# Driving force from oblique boundaries beneath a surface grain

> In a film under uniform equibiaxial compression of magnitude $\sigma$, a grain boundary inclined at $\theta$ to the film plane carries the normal compression $\sigma\sin^2\theta$. An atom of volume $\Omega$ that moves to it from a vertical boundary lowers the free energy by $\Delta\mu=\Omega\sigma\cos^2\theta$.

### 1. At "a film": signs and premises

The film fills $-h<z<0$ on a rigid substrate, and the $z$ axis points upward. The stress tensor $\mathbf S$ is positive in tension. The scalars $\sigma$ and $p$ are positive in compression. On a plane with unit normal $\mathbf n$, the traction $\mathbf t=\mathbf S\mathbf n$ is the force per unit area that the material on the side to which $\mathbf n$ points exerts on the material behind the plane.

The result rests on five premises.

- **P1.** The film is flat, laterally unbounded, made of one element and held at a uniform temperature $T$. There are no body forces. All grains are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$.
- **P2.** The compression is set up with the boundaries bonded, before any atom has been transferred and before any boundary has slid.
- **P3.** The boundaries form a connected diffusion network. They emit and absorb atoms in local equilibrium, and they do not migrate.
- **P4.** The upper surface carries no traction, and it neither emits nor absorbs atoms. The substrate interface does not exchange atoms either.
- **P5.** Energies per atom are kept to first order in the stress. Interface energies are left out until comment 12.

### 2. At "equibiaxial compression": the vertical stress is zero

Suppose that the film, if detached, would be longer by a small strain $\varepsilon$ in every in-plane direction. Under P1 and P2 the elastic problem is the same at all $x$ and $y$, so mechanical equilibrium reduces to $\partial S_{iz}/\partial z=0$ for $i=x,y,z$. These three components vanish at the surface by P4, and hence they vanish at every depth.

The substrate imposes the elastic strain $-\varepsilon$ along $x$ and $y$, with no in-plane shear. Hooke's law reads

$$-\varepsilon=\frac{S_{xx}-\nu S_{yy}}{E}=\frac{S_{yy}-\nu S_{xx}}{E},$$

and its solution is

$$\mathbf S=-\sigma\begin{pmatrix}1&0&0\\0&1&0\\0&0&0\end{pmatrix},\qquad \sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu}. \tag{1}$$

Bonded boundaries between elastically identical grains do not disturb this field, so it holds in every grain, whatever its shape. Call it the *uniform field*. Its mean pressure, $-\tfrac13\operatorname{tr}\mathbf S=\tfrac23\sigma$, has no gradient. Any difference between two boundaries must therefore come from their orientations.

### 3. At "inclined at θ": resolving the traction

The angle $\theta$ lies between the boundary plane and the film plane. A horizontal boundary has $\theta=0$ and a vertical one has $\theta=\pi/2$. Let $\varphi$ be the azimuth toward which the boundary rises. The upward normal $\mathbf n$ and the up-slope tangent $\mathbf m$ are

$$\mathbf n=(-\sin\theta\cos\varphi,\,-\sin\theta\sin\varphi,\,\cos\theta),$$

$$\mathbf m=(\cos\theta\cos\varphi,\,\cos\theta\sin\varphi,\,\sin\theta).$$

Applying (1) to $\mathbf n$ gives a horizontal traction,

$$\mathbf t=\sigma\sin\theta\,(\cos\varphi,\,\sin\varphi,\,0). \tag{2}$$

It has no component along the level tangent $(-\sin\varphi,\cos\varphi,0)$, so it can be written $\mathbf t=-p\,\mathbf n+\tau\,\mathbf m$. This defines the normal compression $p=-\mathbf n\cdot\mathbf t$ and the shear $\tau=\mathbf m\cdot\mathbf t$. With the subscript 0 marking the uniform field,

$$p_0=\sigma\sin^2\theta,\qquad \tau_0=\sigma\sin\theta\cos\theta. \tag{3}$$

A vertical boundary thus carries the full compression $\sigma$ and no shear. An oblique boundary carries less compression, together with a shear.

### 4. At "sin²θ": the origin of each factor

One factor of $\sin\theta$ projects an area. A boundary patch of area $A$ presents the area $A\sin\theta$ to the horizontal load, so the force on it has magnitude $\sigma A\sin\theta$. The second factor projects that force on the normal of the patch.

The azimuth has dropped out because the two in-plane stresses are equal. With principal compressions $\sigma_1$ along $x$ and $\sigma_2$ along $y$, the same contraction gives

$$p=\sin^2\theta\,(\sigma_1\cos^2\varphi+\sigma_2\sin^2\varphi).$$

For $\sigma_1=\sigma_2=\sigma$, all boundaries of one inclination carry the same compression, and so does every point of a cone with a vertical axis.

### 5. At "free energy": from traction to chemical potential

Add $\delta N$ atoms reversibly to a boundary patch of area $A$, with no sliding. They extend the lattice of an adjoining grain by a layer of thickness

$$\delta w=\frac{\Omega\,\delta N}{A}.$$

The new material brings the free energy $f\,\delta N$, where $f$ is the Helmholtz free energy per atom of the crystal. To make room for it, the two grains move apart by $\delta w$ against the force $pA$. This takes the work $pA\,\delta w=p\,\Omega\,\delta N$. The shear does no work, since the relative displacement is along $\mathbf n$. The chemical potential is the total cost per atom, $f+\Omega p$.

The stress changes $f$ through the elastic energy. For the field (1) the energy density is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=\sigma^2/M$, so the energy per atom is $\Omega\sigma^2/M$. It is of second order in the stress, smaller than $\Omega\sigma$ by the factor $\sigma/M$, and P5 drops it. In the uniform field it is also the same at every boundary and cancels from differences. With $\mu^\circ$ the chemical potential of the unstressed crystal,

$$\mu=\mu^\circ+\Omega p. \tag{4}$$

### 6. At "cos²θ": the subtraction

Insert (3) in (4), once for a vertical boundary and once for an oblique one:

$$\mu_{\mathrm v}=\mu^\circ+\Omega\sigma,\qquad \mu_{\mathrm o}=\mu^\circ+\Omega\sigma\sin^2\theta.$$

Define the driving energy as the value at the source minus the value at the sink. Then

$$\boxed{\;\Delta\mu=\mu_{\mathrm v}-\mu_{\mathrm o}=\Omega\sigma\,(1-\sin^2\theta)=\Omega\sigma\cos^2\theta\;} \tag{5}$$

The driving energy falls from $\Omega\sigma$ for a horizontal sink to zero for a vertical one. An oblique boundary is a sink even though it is itself in compression, because the source is compressed more. A hydrostatic pressure added to (1) raises $p$ equally on all planes and leaves (5) unchanged. Biaxial tension reverses the sign, and the oblique boundary becomes the source.

A flat free surface has $p=0$ and would offer the drop $\Omega\sigma$, which is at least as large as (5). Premise P4 closes this competing sink.

### 7. At "atoms move": direction of the flux

Let $\ell$ be distance along a diffusion path and $D>0$ the diffusivity along it. The force on an atom is $-\partial\mu/\partial\ell$. In linear response the Einstein relation gives the mobility $D/k_BT$, where $k_B$ is Boltzmann's constant. With the number density $1/\Omega$, the flux is

$$J=-\frac{D}{\Omega k_BT}\,\frac{\partial\mu}{\partial\ell}. \tag{6}$$

It points toward lower $\mu$, from the vertical boundaries to the oblique one.

Vacancies give the same direction. Forming a vacancy beside a boundary moves an atom from the lattice into that boundary. The cost is $g+\Omega p$, where the lattice part $g$ is the same everywhere in the uniform field. For a dilute vacancy fraction $c$, the free energy per site is

$$c\,(g+\Omega p)+k_BT\,(c\ln c-c).$$

Its derivative vanishes at $c=\exp[-(g+\Omega p)/k_BT]$, so

$$\frac{c_{\mathrm o}}{c_{\mathrm v}}=\exp\!\left(\frac{\Omega\sigma\cos^2\theta}{k_BT}\right). \tag{7}$$

Vacancies are richer at the oblique boundary and diffuse away from it, which carries atoms toward it.

In the uniform field, $\mu$ steps by $\Delta\mu$ where the two kinds of boundary meet. By (6) the transfer begins at these junctions, and the transferred matter then alters the tractions. Equation (5) is therefore the driving energy at the start of the transfer, provided that no boundary has slid by then. The later driving energy depends on how the grain above the oblique boundary moves.

### 8. At "surface grain": how insertion becomes growth

Take the surface grain to be a cone with its apex down and its base of radius $R$ in the film surface. Its boundary is

$$z=-(R-r)\tan\theta,\qquad 0\le r\le R,$$

where $r$ is distance from the axis, $0<\theta<\pi/2$ and $R\tan\theta<h$. The vertical boundaries of the surrounding grains end on this cone. The vector $\mathbf n$ of comment 3 points into the surface grain. The cone projects on a disc of area $\pi R^2$, so its area is

$$A_{\mathrm c}=\frac{\pi R^2}{\cos\theta}.$$

Let the grain rise as a rigid body at speed $v$ relative to its surroundings, and let the arriving atoms join its lattice. Since the vertical unit vector is $\mathbf e_z=\cos\theta\,\mathbf n+\sin\theta\,\mathbf m$, the velocity splits into an opening and a slip:

$$v_n=v\cos\theta,\qquad v_m=v\sin\theta. \tag{8}$$

The opening must be filled with atoms. They arrive at the rate $\dot N$ given by

$$\Omega\dot N=v_nA_{\mathrm c}=\pi R^2v. \tag{9}$$

The right side is the rate at which a column of radius $R$ gains volume. The boundary stays in place, the old grain is lifted, and a whisker grows from its root.

The slip cannot be avoided in a rigid translation. A displacement without slip would have to be parallel to $\mathbf n$ all round the cone, and $\mathbf n$ changes with $\varphi$. Growth of this grain requires sliding as well as diffusion.

### 9. At "beneath": what holds the grain down

The surroundings exert the traction $-\mathbf t=p\,\mathbf n-\tau\,\mathbf m$ on the grain. Its vertical component is $p\cos\theta-\tau\sin\theta$, so the compression pushes the grain up and the shear holds it down. Let bars denote area averages over the cone, with the tractions no longer assumed uniform. The net upward force is

$$F_z=A_{\mathrm c}\,(\bar p\cos\theta-\bar\tau\sin\theta)=\pi R^2\,(\bar p-\bar\tau\tan\theta). \tag{10}$$

The exposed surface carries no load. For motion without inertia $F_z=0$, and

$$\bar p=\bar\tau\tan\theta. \tag{11}$$

The uniform values (3) satisfy this condition, as they must, since the traction (2) is horizontal. The uniform field exerts no net upward force on the grain. Equation (11) also shows that the cone can sustain a mean normal compression just to the extent that it sustains a mean shear.

By (8) the opening rate is the same all over the cone, so the arriving atoms sample $p$ with equal weight per unit area. Their mean chemical potential is $\mu^\circ+\Omega\bar p$. Suppose that the source boundaries, away from the grain, remain at the compression $\sigma$. The mean driving energy is then

$$\overline{\Delta\mu}=\Omega\,(\sigma-\bar p)=\Omega\,(\sigma-\bar\tau\tan\theta). \tag{12}$$

Setting $\bar\tau=\tau_0$ returns (5). The $\cos^2\theta$ law thus continues to hold during growth if the boundary keeps the mean shear of the uniform field.

### 10. At "Δμ": the rest of the energy

The energy released by the film can be found without using (4). Remove $N$ atoms evenly from the vertical boundaries in a film volume $V$, with the boundaries distributed equally over all azimuths, and let the gaps close. The lost volume $N\Omega$ is shared between the two in-plane directions. The compressive strain, treated as uniform, falls from its initial value $\varepsilon_{\mathrm i}$ to

$$\varepsilon=\varepsilon_{\mathrm i}-\frac{N\Omega}{2V}.$$

The stored energy is $U=VM\varepsilon^2$. With $V$ held fixed, in keeping with P5,

$$-\frac{dU}{dN}=2VM\varepsilon\,\frac{\Omega}{2V}=\Omega\sigma. \tag{13}$$

The film gives up $\Omega\sigma$ per atom. During growth, (12) assigns $\overline{\Delta\mu}$ to diffusion, and the rest is spent in sliding. The shear dissipates the power $\bar\tau v_mA_{\mathrm c}$, and division by the rate (9) gives the sliding work per atom,

$$W=\frac{\bar\tau\,v\sin\theta\,A_{\mathrm c}}{v\cos\theta\,A_{\mathrm c}/\Omega}=\Omega\,\bar\tau\tan\theta. \tag{14}$$

Equations (12) and (14) add to $\Omega\sigma$ for any $\bar\tau$. For $\bar\tau=\tau_0$ the balance reads

$$\Omega\sigma=\underbrace{\Omega\sigma\cos^2\theta}_{\text{diffusion}}+\underbrace{\Omega\sigma\sin^2\theta}_{\text{sliding}}. \tag{15}$$

The work done in forcing an atom into the oblique boundary is passed on, through the rising grain, to the slip along that boundary.

### 11. At "uniform": a boundary that yields in shear

Replace the bonded boundary of P2 by one with a sliding resistance $\tau_{\mathrm s}$. It stays locked while $|\tau|<\tau_{\mathrm s}$, and it carries $\tau=\tau_{\mathrm s}$ wherever the grain slides upward. During growth the whole cone slides, so (12) becomes

$$\overline{\Delta\mu}=\Omega\,(\sigma-\tau_{\mathrm s}\tan\theta). \tag{16}$$

For a freely sliding boundary, $\tau_{\mathrm s}=0$, the mean normal compression vanishes and the driving energy is $\Omega\sigma$ at every inclination. For $\tau_{\mathrm s}>0$, a positive driving energy requires $\sigma>\tau_{\mathrm s}\tan\theta$. At a given stress, growth is therefore confined to cones with $\tan\theta<\sigma/\tau_{\mathrm s}$.

This condition is weaker than the condition $\tau_0>\tau_{\mathrm s}$ for sliding in the uniform field. The two differ over the interval

$$\tau_{\mathrm s}\tan\theta<\sigma<\frac{\tau_{\mathrm s}}{\sin\theta\cos\theta}.$$

Within it the boundary is locked at first, and atoms arrive under the driving energy (5). Diffusion would stop when $p=\sigma$ all over the cone. By (11) that state needs the mean shear $\bar\tau=\sigma\cot\theta$, which exceeds $\tau_{\mathrm s}$ throughout the interval. No state of rest exists there, and the accumulating atoms bring the boundary to slide.

### 12. At "growth": the cost of the whisker wall

Now give the exposed surface a constant isotropic energy $\gamma$ per unit area. A rise $du$ leaves the areas of the top face and of the cone unchanged and creates the wall area $2\pi R\,du$. The force (10) must supply this energy, so $F_z\,du=2\pi R\gamma\,du$. In place of (11),

$$\bar p=\bar\tau\tan\theta+\frac{2\gamma}{R}.$$

With $\bar\tau=\tau_{\mathrm s}$, the driving energy during growth is

$$\overline{\Delta\mu}=\Omega\,(\sigma-\sigma_{\mathrm c}),\qquad \sigma_{\mathrm c}=\tau_{\mathrm s}\tan\theta+\frac{2\gamma}{R}. \tag{17}$$

The threshold $\sigma_{\mathrm c}$ rises as the cone becomes steeper or narrower.

### 13. In numbers: a surface grain in a tin finish

Take a model tin finish obeying P1–P5 at 300 K, under a compression of 20 MPa. The boundary of its surface grain is inclined at 60° to the film plane. Assume an atomic volume of 0.027 nm³, a grain radius of 1000 nm, a sliding resistance of 4 MPa and a surface energy of 0.5 J/m². Results that use these four assumed parameters belong to the model. The apex of the cone lies 1730 nm below the surface, and the film is taken to be thicker than this.

By (3), the oblique boundary initially carries a normal compression of 15 MPa and a shear of 8.66 MPa. Its compression is lower than that of the vertical boundaries by 5 MPa. Equation (5) then gives a driving energy of **0.843 meV per atom**, or 1.35 × 10⁻²² J. This is 0.0326 times $k_BT$, and the vacancy ratio (7) is 1.033.

The film releases 3.37 meV for each atom removed from its vertical boundaries. If the oblique boundary slid at its initial shear, (15) would assign one quarter of this to diffusion and three quarters, or 2.53 meV, to sliding.

The initial shear exceeds the assumed resistance, so the boundary slides and sheds part of its normal compression. The wall term $2\gamma/R$ is 1 MPa. The successive descriptions give:

| State of the oblique boundary | Equation | Mean normal compression (MPa) | Driving energy (meV per atom) |
|---|---|---|---|
| Uniform field | (5) | 15 | 0.843 |
| Sliding at $\tau_{\mathrm s}$, no wall energy | (16) | 6.93 | 2.20 |
| Sliding at $\tau_{\mathrm s}$, with wall energy | (17) | 7.93 | 2.03 |
| Free sliding, no wall energy | (16) | 0 | 3.37 |

The applied compression exceeds the threshold of 7.93 MPa, so the model grain grows. By (9) it takes up 1.16 × 10¹¹ atoms in rising through a height equal to its radius. The bonded boundary would offer 0.843 meV per atom. Once the whole cone slides, the transfer proceeds with a mean of 2.03 meV per atom for as long as the source boundaries are held at 20 MPa.

The inclination $\theta$ is varied in the figure for the four descriptions of the table, at fixed $\sigma$ = 20 MPa, $\tau_{\mathrm s}$ = 4 MPa and $2\gamma/R$ = 1 MPa, with the film always thicker than the cone is deep. The driving energy of the uniform field falls as $\cos^2\theta$, whereas that of a boundary sliding at $\tau_{\mathrm s}$ stays closer to the free-sliding value $\Omega\sigma$ at intermediate angles and then drops steeply. The wall energy lowers the sliding curve by 0.169 meV at every angle, so that growth is confined to inclinations below 78.1°.

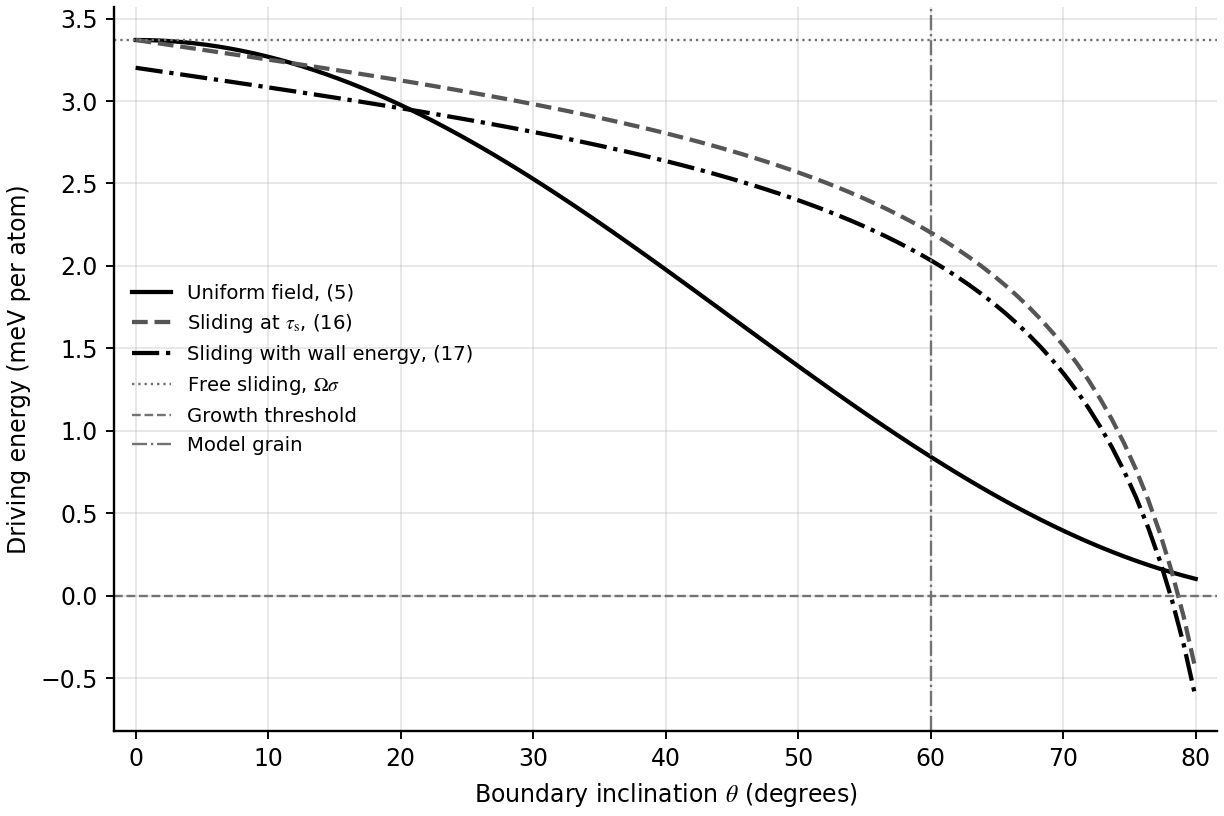

